\section*{Statement}

Coherently strained islands of one shape share a fixed total volume. Show that their energy per unit volume is, up to a constant and a positive factor,
\begin{equation}
f(x)=-\frac{1+2\ln x}{x^{2}}+\frac{2A\,e^{-1/2}}{x},
\label{eq:f}
\end{equation}
where $x$ is the scaled island size and $A$ is a single dimensionless parameter. Find the values of $A$ for which an array of islands of finite size is the ground state, those for which it is metastable, and those for which the islands ripen. Apply the result to a model of InAs on InP(001).

\section*{1. Premises and conventions}

\textbf{P1. Shape.} Each island is a pyramid with a square base of side $L$ and facets of slope $s$; the slope is the same for all islands. With $\mathbf r=(r_1,r_2)$ measured in the surface from the centre of the base, the height and the volume are
\begin{equation}
h(\mathbf r)=s\left[\frac L2-\max(|r_1|,|r_2|)\right]\chi(\mathbf r),\qquad V=\frac{sL^{3}}{6},
\label{eq:shape}
\end{equation}
where $\chi=1$ on the base and $\chi=0$ outside it.

\textbf{P2. Array.} The islands stand on a wetting layer of fixed thickness. Their total volume $V_{\rm tot}$ is fixed and is taken so large that their number may be treated as continuous and their size has no upper bound. The array is dilute: interactions between islands are omitted. Entropy is omitted too, so that equilibrium means least energy.

\textbf{P3. Elasticity.} Deposit and substrate are linear, isotropic and free of dislocations, with the same Young's modulus $Y$ and Poisson's ratio $\nu$. The misfit is $\varepsilon=(a_f-a_s)/a_s$, where $a_f$ and $a_s$ are the lattice constants of deposit and substrate. Tensile stress is positive. Before it relaxes, the deposit has the in-plane strain $-\varepsilon$, the biaxial stress $\sigma=-M\varepsilon$ and the energy density $M\varepsilon^{2}$, with $M=Y/(1-\nu)$.

\textbf{P4. Surfaces and edges.} In the unrelaxed state the facets have the energy $\gamma_f$ per unit area and the wetting layer has $\gamma_w$. Their surface stresses are isotropic and differ by $\Delta\tau=\tau_f-\tau_w\neq0$. The short-range energy of all the edges of one island is $\eta L$. The temperature and the chemical potential of the group-V element are fixed, and these parameters are constants.

\textbf{P5. Shallow islands.} For $s\ll1$ the island is represented by a sheet of isotropic in-plane stress, attached to the flat surface of an elastic half-space. The stress of the sheet, in excess of that of the uniform wetting layer, is
\begin{equation}
T(\mathbf r)=\sigma h(\mathbf r)+\Delta\tau\,\chi(\mathbf r).
\label{eq:T}
\end{equation}
Forces normal to the surface are omitted.

\textbf{P6. Cutoff.} Points of one edge that are closer together than a microscopic length $a$ are excluded from the elastic interaction; their energy is counted in $\eta$. We take $L\gg a$ and drop terms of the energy that vanish as $a\to0$.

An array is the \emph{ground state} if no array of the same total volume has a lower energy. It is \emph{metastable} if it is not the ground state, but all other arrays with the same total volume and with sizes sufficiently close to its own have a higher energy.

\section*{2. The energy of elastic relaxation}

A tangential surface displacement $\mathbf u(\mathbf r)$ changes the energy of the sheet by
\begin{equation}
\int T\,\nabla\!\cdot\mathbf u\;d^{2}r=-\int\mathbf u\cdot\nabla T\;d^{2}r ,
\end{equation}
where the integration by parts leaves no boundary term because $T$ vanishes outside the island. The sheet therefore loads the half-space with the force density $\mathbf F=\nabla T$. The response to a tangential point force on an isotropic half-space is Cerruti's solution, which on the surface reads
\begin{equation}
G_{ij}(\mathbf r)=\frac{1+\nu}{\pi Y}\left[(1-\nu)\frac{\delta_{ij}}{r}+\nu\,\frac{r_ir_j}{r^{3}}\right],\qquad i,j=1,2 .
\label{eq:G}
\end{equation}
By Clapeyron's theorem the half-space stores the energy $\frac12\int\mathbf F\cdot\mathbf u\,d^{2}r$, while the sheet gives up $\int\mathbf F\cdot\mathbf u\,d^{2}r$. With repeated indices summed, the net change is
\begin{equation}
E_{\rm rel}=-\frac12\iint\partial_iT(\mathbf r)\,G_{ij}(\mathbf r-\mathbf r')\,\partial'_jT(\mathbf r')\,d^{2}r\,d^{2}r' .
\end{equation}
The second term of \eqref{eq:G} has no divergence in two dimensions:
\begin{equation}
\partial_i\frac{r_ir_j}{r^{3}}=(2+1-3)\frac{r_j}{r^{3}}=0 .
\end{equation}
Its flux through a small circle about the origin vanishes by symmetry, so there is no source at the origin either. An integration by parts over $\mathbf r$ thus removes this term, and what remains is
\begin{equation}
E_{\rm rel}=-\kappa\,I[T,T],\qquad \kappa=\frac{1-\nu^{2}}{2\pi Y},
\end{equation}
with the symmetric bilinear form
\begin{equation}
I[T_1,T_2]=\iint\frac{\nabla T_1(\mathbf r)\cdot\nabla' T_2(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^{2}r\,d^{2}r' .
\end{equation}
The cutoff of P6 is applied to this form. Inserting \eqref{eq:T} gives three contributions:
\begin{equation}
E_{\rm rel}=-\kappa\left(\sigma^{2}I[h,h]+2\sigma\Delta\tau\,I[h,\chi]+\Delta\tau^{2}I[\chi,\chi]\right).
\label{eq:three}
\end{equation}

\section*{3. The three integrals}

Let $\mathbf n_k$ be the outward normal of side $k$ of the base. On the triangle beneath facet $k$ we have $\nabla h=-s\,\mathbf n_k$, and $\nabla\chi$ is $-\mathbf n_k$ times a delta function on side $k$. The normals of adjacent sides are perpendicular. Hence a pair of elements contributes with the sign $+$ if both belong to the same side, with the sign $-$ if they belong to opposite sides, and not at all if they belong to adjacent sides.

All the contributing pairs are built from parallel segments. Define
\begin{equation}
\phi(y,d)=y\,\mathrm{arsinh}\frac yd-\sqrt{y^{2}+d^{2}},\qquad \ell=\mathrm{arsinh}\,1=\ln(1+\sqrt2).
\end{equation}
The function $\phi$ is even in $y$ and homogeneous of degree one, and $\partial_y^{2}\phi=(y^{2}+d^{2})^{-1/2}$. For two parallel segments of half-lengths $\alpha$ and $\beta$, whose centres face each other at the distance $d$, two integrations give
\begin{equation}
\int_{-\alpha}^{\alpha}\!dy\int_{-\beta}^{\beta}\!\frac{dy'}{\sqrt{(y-y')^{2}+d^{2}}}=2\left[\phi(\alpha+\beta,d)-\phi(\alpha-\beta,d)\right].
\label{eq:seg}
\end{equation}

\textbf{Edge with edge.} For one side with itself, use the separation $t=|y-y'|$ as the variable:
\begin{equation}
2\int_a^{L}\frac{L-t}{t}\,dt=2\left(L\ln\frac La-L+a\right).
\end{equation}
The last term is dropped by P6. For a side with the opposite side, \eqref{eq:seg} with $\alpha=\beta=L/2$ and $d=L$ gives $2L(\ell+1-\sqrt2)$. There are four ordered pairs of each kind, so
\begin{equation}
I[\chi,\chi]=8L\left(\ln\frac La-b\right),\qquad b=2-\sqrt2+\ell=1.467.
\label{eq:Icc}
\end{equation}

\textbf{Facet with edge.} Cut a triangle into strips parallel to its side of the base. The strip at the distance $qL$ from that side, with $0<q<1/2$, has the width $L\,dq$ and the half-length $(1/2-q)L$. Its distance from the opposite side is $pL$, where $p=1-q$. The sum and the difference of the half-lengths of side and strip are $pL$ and $qL$. By \eqref{eq:seg}, the near side minus the opposite side gives
\begin{equation}
\begin{aligned}
&2L\left[\phi(p,q)-\phi(q,q)-\phi(p,p)+\phi(q,p)\right]\\
&\qquad=2L\left[p\,\mathrm{arsinh}\frac pq+q\,\mathrm{arsinh}\frac qp-2\rho-(\ell-\sqrt2)\right],
\end{aligned}
\end{equation}
with $\rho=\sqrt{p^{2}+q^{2}}$. We integrate over $q$, use the symmetry between $p$ and $q$ to extend the range, and multiply by four for the four triangles:
\begin{equation}
I[h,\chi]=8sL^{2}\left[\int_0^1p\,\mathrm{arsinh}\frac{p}{1-p}\,dp-\int_0^1\rho\,dp-\frac{\ell-\sqrt2}{2}\right].
\label{eq:mixed}
\end{equation}
The substitution $t=2p-1$ turns $\rho$ into $\sqrt{(1+t^{2})/2}$ and yields
\begin{equation}
\int_0^1\frac{dp}{\rho}=\sqrt2\,\ell,\qquad\int_0^1\rho\,dp=\frac12+\frac{\ell}{2\sqrt2}.
\end{equation}
The derivative of $\mathrm{arsinh}[p/(1-p)]$ is $1/[(1-p)\rho]$. Integrate the first term of \eqref{eq:mixed} by parts, choosing $(p^{2}-1)/2$ as the antiderivative of $p$ so that the boundary terms vanish:
\begin{equation}
\int_0^1p\,\mathrm{arsinh}\frac{p}{1-p}\,dp=\int_0^1\frac{1+p}{2\rho}\,dp=\frac34\int_0^1\frac{dp}{\rho}=\frac{3\ell}{2\sqrt2}.
\end{equation}
The middle step uses the symmetry of $\rho$ about $p=1/2$. Collecting the terms,
\begin{equation}
I[h,\chi]=c\,sL^{2},\qquad c=4(\sqrt2-1)(1+\ell)=3.117.
\label{eq:Ihc}
\end{equation}

\textbf{Facet with facet.} From \eqref{eq:shape}, $\partial h/\partial L=s\chi/2$. Since $I$ is symmetric and bilinear, $dI[h,h]/dL=s\,I[h,\chi]=c\,s^{2}L^{2}$. The integral vanishes at $L=0$, and therefore
\begin{equation}
I[h,h]=\frac{c\,s^{2}L^{3}}{3}=2c\,sV.
\label{eq:Ihh}
\end{equation}

\section*{4. The energy of one island and its scaled form}

The four facets have the total area $L^{2}\sqrt{1+s^{2}}$ and replace an area $L^{2}$ of wetting-layer surface. The change in surface energy is $\Gamma L^{2}$, with
\begin{equation}
\Gamma=\gamma_f\sqrt{1+s^{2}}-\gamma_w .
\end{equation}
Add to it the unrelaxed strain energy $M\varepsilon^{2}V$, the edge energy $\eta L$ and the relaxation energy \eqref{eq:three}, evaluated with \eqref{eq:Icc}, \eqref{eq:Ihc} and \eqref{eq:Ihh}. The energy of one island is then
\begin{equation}
E=wV+CL^{2}+\eta L-KL\left(\ln\frac La-b\right),
\label{eq:E}
\end{equation}
where
\begin{equation}
w=M\varepsilon^{2}-2\kappa c\,s\sigma^{2},\qquad C=\Gamma-2\kappa c\,s\,\sigma\Delta\tau,\qquad K=8\kappa\,\Delta\tau^{2}.
\label{eq:coef}
\end{equation}
The constant $K$ is positive, whereas the effective surface coefficient $C$ can have either sign.

Let $g(L)=E/V$ be the energy per unit volume. By P2, an array with the sizes $L_i$ has the energy
\begin{equation}
E_{\rm tot}=\sum_iV_i\,g(L_i),\qquad\sum_iV_i=V_{\rm tot}.
\label{eq:tot}
\end{equation}
Thus $E_{\rm tot}/V_{\rm tot}$ is an average of $g$ with positive weights. The term $w$ adds the same amount $wV_{\rm tot}$ to every array and selects no size.

The two edge terms of \eqref{eq:E} combine into one logarithm if we define
\begin{equation}
L_0=a\exp\left(b+\frac{\eta}{K}+\frac12\right),\qquad x=\frac{L}{L_0}.
\label{eq:L0}
\end{equation}
Indeed $\ln(L/a)-b-\eta/K=\ln x+1/2$, and division of \eqref{eq:E} by $V=sL^{3}/6$ gives
\begin{equation}
g=w+\frac6s\left[\frac{C}{L_0x}-\frac{K(1+2\ln x)}{2L_0^{2}x^{2}}\right]=w+g_0f(x).
\label{eq:g}
\end{equation}
Here $f$ is the function \eqref{eq:f}, with
\begin{equation}
g_0=\frac{3K}{sL_0^{2}}>0,\qquad A=e^{1/2}\,\frac{CL_0}{K}.
\label{eq:A}
\end{equation}
For every $A$, $f\to+\infty$ as $x\to0$ and $f\to0$ as $x\to\infty$. The value $f=0$ therefore represents the fully ripened state, in which the islands have grown without limit.

\section*{5. Condition for a ground state of finite size}

Write \eqref{eq:f} as
\begin{equation}
f(x)=\frac1x\left[2Ae^{-1/2}-\psi(x)\right],\qquad\psi(x)=\frac{1+2\ln x}{x}.
\end{equation}
The derivative $\psi'=(1-2\ln x)/x^{2}$ changes sign once, from positive to negative, at $x=e^{1/2}$. The greatest value of $\psi$ is thus $\psi(e^{1/2})=2e^{-1/2}$, and three cases follow.

For $A<1$, $f$ is negative at $x=e^{1/2}$. Being continuous and having the limits found above, it attains a negative absolute minimum at a finite size. The average \eqref{eq:tot} is least when all islands have that size, so the ground state is an array of equal, finite islands.

For $A=1$, $f$ vanishes at $x=e^{1/2}$ and is positive elsewhere. The array of that size has the same energy as the fully ripened state.

For $A>1$, $f$ is positive at every finite size. Each array of finite islands then lies above $wV_{\rm tot}$, and an array of sufficiently large islands undercuts it. No finite size is the ground state.

\section*{6. Condition for a local minimum}

Introduce the abbreviation $\lambda=\frac12Ae^{-1/2}$, so that the last term of \eqref{eq:f} is $4\lambda/x$. Differentiation gives
\begin{equation}
f'(x)=\frac{4\ln x}{x^{3}}-\frac{4\lambda}{x^{2}}=\frac{4}{x^{2}}\left(\frac{\ln x}{x}-\lambda\right).
\label{eq:fp}
\end{equation}
The stationary sizes obey
\begin{equation}
\frac{\ln x}{x}=\lambda .
\label{eq:stat}
\end{equation}
Eliminating $\lambda$ with this equation, we find at a stationary size
\begin{equation}
f=\frac{2\ln x-1}{x^{2}},\qquad f''=\frac{4(1-\ln x)}{x^{4}}.
\label{eq:val}
\end{equation}
The function $\ln x/x$ has the derivative $(1-\ln x)/x^{2}$. It rises from $-\infty$, passes through zero at $x=1$, reaches its maximum $1/e$ at $x=e$, and then falls towards zero through positive values. The value $\lambda=1/e$ corresponds to
\begin{equation}
A_c=2e^{-1/2}=1.213.
\end{equation}

For $A\le0$, equation \eqref{eq:stat} has a single root $x_1\le1$, which by \eqref{eq:val} is a minimum. For $0<A<A_c$ it has two roots: a minimum at $1<x_1<e$ and a maximum at $x_2>e$. With $z=-\ln x$, equation \eqref{eq:stat} becomes $ze^{z}=-\lambda$. The minimum has $z>-1$, so in both cases it is given by the principal branch $W_0$ of the Lambert function:
\begin{equation}
x_1=\exp\left[-W_0(-\lambda)\right],\qquad L_1=x_1L_0 .
\label{eq:x1}
\end{equation}
Because $x_1$ lies on the rising part of $\ln x/x$, it increases with $A$. It equals $1$ at $A=0$ and $e^{1/2}$ at $A=1$, and it tends to $e$ as $A\to A_c$. By \eqref{eq:val}, $f(x_1)$ is negative for $A<1$ and positive for $1<A<A_c$, in agreement with Section 5.

In the range $1<A<A_c$ there is a neighbourhood of $L_1$ in which $g(L)>g(L_1)$ for $L\neq L_1$. By \eqref{eq:tot}, every other array with all its sizes in this neighbourhood has a higher energy, whatever the number of its islands. The array of size $L_1$ is therefore metastable. To reach the ripened state through arrays of equal islands, it has to cross the barrier $g_0[f(x_2)-f(x_1)]$ per unit volume.

At $A=A_c$ the minimum and the maximum merge into a point of inflection at $x=e$. For $A\ge A_c$, equation \eqref{eq:fp} shows that $f'$ is negative except at that single point, so $g$ decreases strictly with size. If two islands of volumes $V_i$ and $V_j$ are replaced by one of volume $V_i+V_j$ and side $L_{ij}$, the energy changes by
\begin{equation}
V_i\left[g(L_{ij})-g(L_i)\right]+V_j\left[g(L_{ij})-g(L_j)\right]<0 .
\end{equation}
Every such merger lowers the energy, and the energy favours ripening at all sizes.

The scaled size $x$ runs along the logarithmic axis of the figure, which shows $f(x)$ for four fixed values of $A$. The minimum lies below the ripened level $f=0$ for $A=3/4$ and touches it at $x=e^{1/2}$ for $A=1$. Midway between $A=1$ and $A_c$ it lies above that level, behind a low barrier, and at $A_c=1.213$ only a horizontal point of inflection at $x=e$ remains.

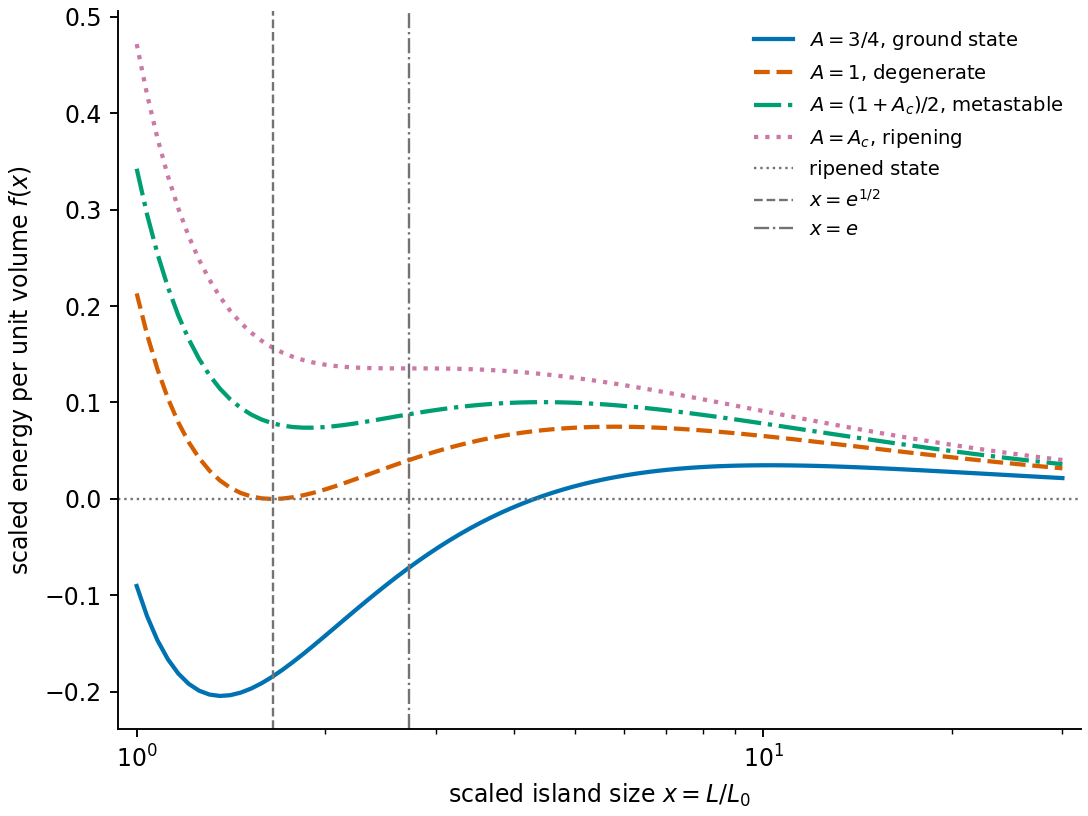

\section*{7. Ripening by small transfers of material}

A merger moves a finite volume. To decide whether small transfers also lower the energy, define the chemical potential of an island per unit volume, $\mu=dE/dV$. Since $E=V(w+g_0f)$ and $V\propto x^{3}$,
\begin{equation}
\mu=w+g_0\left(f+\frac x3f'\right)=w+g_0\,\frac{8\lambda x-3-2\ln x}{3x^{2}},
\end{equation}
and hence
\begin{equation}
\frac{d\mu}{dx}=\frac{4g_0}{3x^{2}}\left(\frac{1+\ln x}{x}-2\lambda\right).
\label{eq:mup}
\end{equation}
Give equal islands the volume changes $\delta V_i$, with $\sum_i\delta V_i=0$. The first-order change in energy cancels, and the second-order change is $\frac12(d\mu/dV)\sum_i\delta V_i^{2}$. The array resists such an exchange where $d\mu/dx>0$ and is unstable where $d\mu/dx<0$.

The function $(1+\ln x)/x$ has the derivative $-\ln x/x^{2}$, so its greatest value is $1$, at $x=1$. A range of sizes with $d\mu/dx>0$ thus exists when $2\lambda<1$, that is, when
\begin{equation}
A<e^{1/2}=1.649.
\end{equation}
For $A_c\le A<e^{1/2}$, equal islands in this range resist small exchanges at fixed number, although a reduction of their number lowers the energy. For $A\ge e^{1/2}$, $\mu$ decreases strictly with size. Any transfer from a smaller island to a larger one then lowers the energy, and ripening meets no barrier.

\section*{8. Result}

Under P1--P6, and provided that $L_1\gg a$, the regimes are as follows.

\begin{center}
\begin{tabular}{lll}
\hline
Range of $A$ & Minimum of $f$ & State of the array\\
\hline
$A<1$ & absolute, $x_1<e^{1/2}$ & finite size is the ground state\\
$A=1$ & $f=0$ at $x_1=e^{1/2}$ & degenerate with the ripened state\\
$1<A<2e^{-1/2}$ & local, $e^{1/2}<x_1<e$ & finite size is metastable\\
$A\ge2e^{-1/2}$ & none & energy falls as islands ripen without limit\\
\hline
\end{tabular}
\end{center}

In the last regime, ripening proceeds by small transfers at every size once $A\ge e^{1/2}$. By \eqref{eq:coef}, \eqref{eq:L0} and \eqref{eq:A}, the condition $A<1$ for an equilibrium array reads, in the original parameters,
\begin{equation}
\Gamma-2\kappa c\,s\,\sigma\Delta\tau<\frac Ka\exp\left(-1-b-\frac{\eta}{K}\right).
\label{eq:cond}
\end{equation}
The right-hand side is positive, so $C\le0$ is sufficient. At fixed $\Gamma$, the relaxation term $-2\kappa c\,s\,\sigma\Delta\tau$ lowers the left-hand side, and so favours a finite size, when $\sigma$ and $\Delta\tau$ have the same sign.

\section*{9. Numerical illustration: a model of InAs on InP(001)}

Consider a model of compressed InAs islands on InP(001) at a fixed, As-rich chemical potential. All its parameters are assumed, so the results are those of the model and not measured properties of these materials. We assume $Y=50$ GPa, $\nu=0.3$, $\varepsilon=0.03$ and $s=0.2$. For the As-rich surfaces and their edges we assume $\Delta\tau=-1$ N/m, $\Gamma=8$ mJ/m$^2$, $\eta=0.3$ eV/nm and $a=0.5$ nm.

The misfit stress is $\sigma=-2.14$ GPa, which has the same sign as $\Delta\tau$. Equation \eqref{eq:coef} gives
\begin{equation}
\begin{aligned}
2\kappa c\,s\,\sigma\Delta\tau&=7.739\ \mathrm{mJ/m^2},\\
C&=0.261\ \mathrm{mJ/m^2},\\
K&=0.145\ \mathrm{eV/nm}.
\end{aligned}
\end{equation}
From \eqref{eq:L0} and \eqref{eq:A},
\begin{equation}
L_0=28.5\ \mathrm{nm},\qquad g_0=2.68\ \mathrm{meV/nm^3},\qquad A=0.528.
\end{equation}
Since $A<1$, the ground state of the model is an array of equal islands. With $\lambda=0.160$, equation \eqref{eq:x1} gives $x_1=1.21$. The side of the base and the height are
\begin{equation}
L_1=34.6\ \mathrm{nm},\qquad\frac{sL_1}{2}=3.46\ \mathrm{nm},
\end{equation}
and $L_1/a=69$, as P6 requires. By \eqref{eq:g} and \eqref{eq:val}, the energy of one such island, relative to the same volume in the ripened state, is
\begin{equation}
Vg_0f(x_1)=KL_1\left(\ln x_1-\frac12\right)=-1.53\ \mathrm{eV}.
\end{equation}

Finally, let $\Gamma$ vary while the other parameters stay fixed. Solving \eqref{eq:A} for it gives
\begin{equation}
\Gamma=2\kappa c\,s\,\sigma\Delta\tau+Ae^{-1/2}\frac{K}{L_0}.
\end{equation}
The finite array is the ground state for $\Gamma$ below 8.23 mJ/m$^2$, where its size reaches $e^{1/2}L_0=46.9$ nm. It is metastable from there up to 8.34 mJ/m$^2$, where the minimum disappears at the size $eL_0=77.3$ nm. For larger $\Gamma$ every merger of islands lowers the energy, and above 8.55 mJ/m$^2$ the islands of the model ripen without a barrier at every size.